\section{Steady-state $V_{PP}$ droop under periodic row activation}

\subsection{Model and conventions}

The supply $V_{PP}$ drives the wordlines of a DRAM. It is modelled as a reservoir capacitor $C$ fed by a pump with open-circuit voltage $V_0$ and output resistance $R$. Refresh is distributed: one refresh command arrives every $T=7.8~\mu\mathrm{s}$. All rows opened by one command count as a single activation, which removes a fixed positive charge $Q$ from the reservoir instantaneously. There is no other load.

Droop means $V_0-V$, measured down from the open-circuit voltage. The superscripts $-$ and $+$ mark the instants just before and just after an activation, and $\tau=RC$. Between activations the pump current charges the reservoir:
\begin{equation}
C\frac{dV}{dt}=\frac{V_0-V}{R}.
\label{eq:ode}
\end{equation}

The model system has the assumed values $V_0=3$~V, $R=1000~\Omega$, $C=10$~nF and $Q=0.6$~nC, so that $\tau=10~\mu\mathrm{s}$. The droop is to stay below an assumed allowance $D=70$~mV. The task is to find the largest droop in the steady state.

\subsection{An incorrect attempt}

\textbf{The argument in this subsection is wrong, and so is its answer.}

Let the reservoir start at $V_0$. The first activation, at $t=0$, lowers it to
\begin{equation}
V(0^+)=V_0-\frac{Q}{C}.
\label{eq:first}
\end{equation}
Equation~\eqref{eq:ode} then gives the recovery
\begin{equation}
V(t)=V_0-\frac{Q}{C}\,e^{-t/\tau}.
\label{eq:recovery}
\end{equation}
This voltage tends to $V_0$, so each activation finds the reservoir restored:
\begin{equation}
V_n^-=V_0\quad\text{for every } n.
\label{eq:fault}
\end{equation}
The largest steady-state droop is therefore
\begin{equation}
V_0-V_n^+=\frac{Q}{C}=60~\mathrm{mV}
\qquad\text{(wrong)},
\label{eq:wrong}
\end{equation}
and the allowance of 70~mV is met.

\subsection{The symptom}

In a steady state the voltage repeats after each period, and so does the charge stored on $C$. The pump must then deliver the charge $Q$ in every period, because that is what an activation removes. The waveform~\eqref{eq:recovery} delivers
\begin{equation}
\int_0^T\frac{V_0-V(t)}{R}\,dt
=\frac{Q}{RC}\int_0^T e^{-t/\tau}\,dt
=Q\left(1-e^{-T/\tau}\right),
\label{eq:deficit}
\end{equation}
which is less than $Q$ for every finite $T$. In the present setting the pump returns 0.325~nC of the 0.6~nC removed. The missing 0.275~nC leaves the reservoir 27.5~mV below $V_0$ when the second activation arrives. The waveform does not repeat, so it is not a steady state.

\subsection{The faulty line}

The fault is Eq.~\eqref{eq:fault}. Equations~\eqref{eq:first} and~\eqref{eq:recovery} correctly describe one isolated activation of a reservoir that starts at $V_0$. The recovery reaches $V_0$ in the limit $t\to\infty$, whereas the next activation comes at the finite time $T$. What a steady state requires is periodicity,
\begin{equation}
V_{n+1}^-=V_n^-,
\label{eq:periodic}
\end{equation}
and the common value has to be calculated.

\subsection{The mended derivation}

Let $u_n=V_0-V_n^-$ be the droop just before activation $n$, with $n=0,1,2,\dots$, and let $x=e^{-T/\tau}$, so that $0<x<1$. The activation raises the droop to $u_n+Q/C$. By Eq.~\eqref{eq:ode} the droop then decays by the factor $x$ before the next activation:
\begin{equation}
u_{n+1}=x\left(u_n+\frac{Q}{C}\right).
\label{eq:map}
\end{equation}
Condition~\eqref{eq:periodic} means $u_{n+1}=u_n=u_*$, which gives
\begin{equation}
u_*=\frac{Q}{C}\,\frac{x}{1-x}
=\frac{Q}{C}\,\frac{1}{e^{T/(RC)}-1}.
\label{eq:fixed}
\end{equation}
Subtracting $u_*=x(u_*+Q/C)$ from Eq.~\eqref{eq:map} gives $u_{n+1}-u_*=x(u_n-u_*)$, and hence
\begin{equation}
u_n=u_*+x^n(u_0-u_*).
\label{eq:approach}
\end{equation}
Since $x^n\to0$, the reservoir settles to $u_*$ from any starting voltage. The steady-state voltages are
\begin{equation}
V^-=V_0-\frac{Q/C}{e^{T/(RC)}-1},
\qquad
V^+=V^--\frac{Q}{C}=V_0-\frac{Q/C}{1-e^{-T/(RC)}}.
\label{eq:result}
\end{equation}

The symptom is now gone. The droop starts each period at $(Q/C)/(1-x)$ and decays by the factor $x$, so the pump returns the charge
\begin{equation}
C\,\frac{Q/C}{1-x}\,(1-x)=Q .
\end{equation}
The mean pump current is therefore $Q/T$. It flows through $R$, so the time-averaged droop is
\begin{equation}
\overline{V_0-V}=\frac{RQ}{T}.
\label{eq:mean}
\end{equation}

\subsection{The size of the error}

With a refresh command every 7.8~$\mu$s, $T/\tau=0.780$ and $x=0.458$. The two answers compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Isolated (wrong) & Steady state \\
\hline
Droop just before activation (mV) & 0 & 50.8 \\
Droop just after activation (mV) & 60 & 111 \\
$V_{PP}$ just after activation (V) & 2.940 & 2.889 \\
\hline
\end{tabular}
\end{center}

The wrong answer is too small by
\begin{equation}
\frac{Q/C}{1-x}-\frac{Q}{C}=u_*=50.8~\mathrm{mV}.
\end{equation}
As a fraction of the correct largest droop, the error is
\begin{equation}
\frac{u_*}{(Q/C)/(1-x)}=x=e^{-T/(RC)},
\end{equation}
or 45.8\%. This is also the fraction of $Q$ that was missing in Eq.~\eqref{eq:deficit}.

The error reverses the verdict on the allowance. For a reservoir that starts at $V_0$, the droop just after the second activation is $(Q/C)(1+x)=87.5~\mathrm{mV}$, already above the allowed 70~mV.

It also misdirects the remedy. Equation~\eqref{eq:wrong} predicts that doubling $C$ halves the largest droop, to 30~mV. Equation~\eqref{eq:result} gives 92.9~mV for the doubled reservoir. The mean droop~\eqref{eq:mean} does not contain $C$ and equals 76.9~mV here. Because the droop decreases throughout each period, its largest value exceeds its mean. With the given $R$, $Q$ and $T$, no choice of $C$ can therefore meet the allowance.

The largest droop is plotted against the reservoir capacitance $C$, with $R=1000~\Omega$, $Q=0.6$~nC and $T=7.8~\mu\mathrm{s}$ held fixed. The isolated-activation answer $Q/C$ falls below the allowance once $C$ exceeds 8.57~nF. The steady-state droop instead levels off towards the mean droop $RQ/T$ and stays above the allowance.

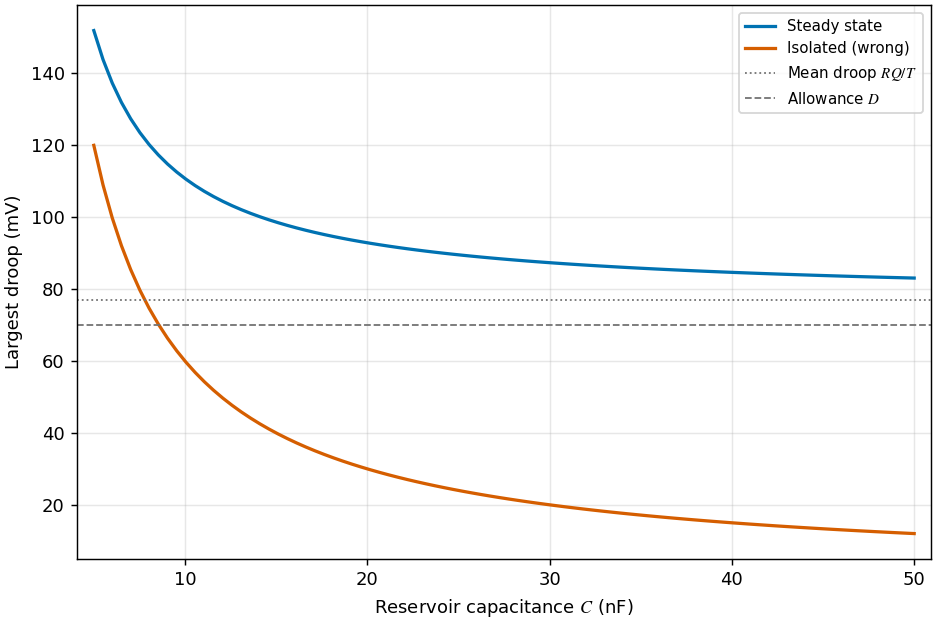

A lower pump resistance can meet it. For $Q/C<D$, the requirement $(Q/C)/(1-x)\le D$ is equivalent to $e^{-T/(RC)}\le 1-Q/(CD)$, and taking logarithms gives
\begin{equation}
R\le\frac{T}{C\,\ln\!\left[\dfrac{D}{D-Q/C}\right]}
=401~\Omega
\end{equation}
for the original reservoir of 10~nF.